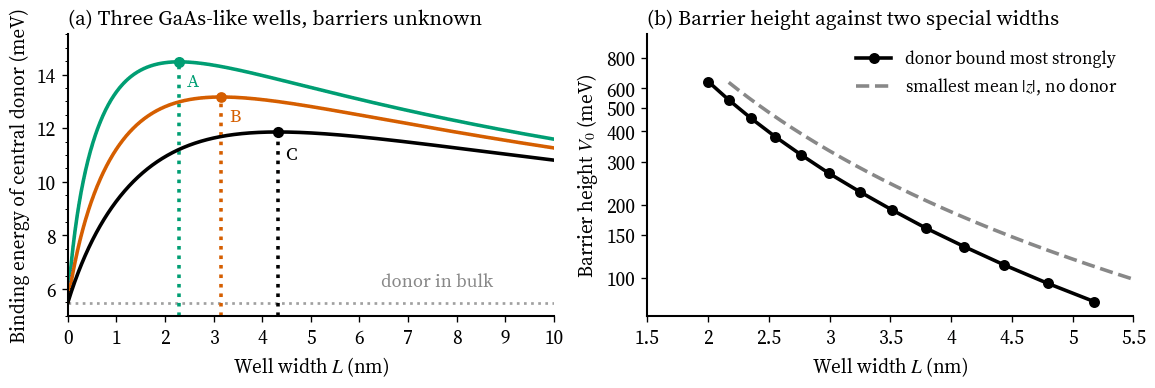

How high are the barriers around well C, and how much of the lowest donor-free state do they hold at the width where a donor is bound most strongly? The curves are variational results for a donor at the well centre, with mass $0.067\,m_e$ in both well and barrier.

**Barrier height.** The dotted line under C's maximum meets the axis at $L = 4.3 \pm 0.05$ nm. At that width, the black curve in (b) gives $V_0 \approx 120$ meV. The width error moves this by about 3 meV and reading the logarithmic axis adds about 4 meV, so

$$V_0 = 120 \pm 5\ \text{meV}.$$

The marker earns its place here: C's top is so flat that a maximum located from noisy data could easily be off by half a nanometre, and $V_0$ by a quarter.

**Share in the barriers.** Without the donor, the lowest state is $\cos kz$ inside the well and decays exponentially outside. With $\theta = kL/2$, matching at the walls requires

$$\cos\theta = \frac{\theta}{\theta_0}, \qquad \theta_0 = \frac L2\sqrt{\frac{2mV_0}{\hbar^2}}.$$

Using $\hbar^2/2m = 569$ meV nm², $\theta_0 = 2.15\sqrt{120/569} = 0.99$ and $\theta = 0.73$. The share of this state outside the well is then

$$P = \frac{\cos^2\theta}{1+\theta\tan\theta} \approx 0.33 \pm 0.01.$$

The binding peaks at a width where a third of the donor-free state already lies in the barriers.

$P$ is this sharp because it depends only on $L\sqrt{V_0}$. The black curve falls slightly faster than $L^{-2}$, so a width read too large brings a barrier read too low, and the two errors nearly cancel. Only the vertical reading error remains.

Take A through the same two panels. Its barrier is very different from C's, yet $P$ again comes out near 0.3. Across these wells, the strongest binding marks nearly the same compromise between squeezing the electron and letting it leak out.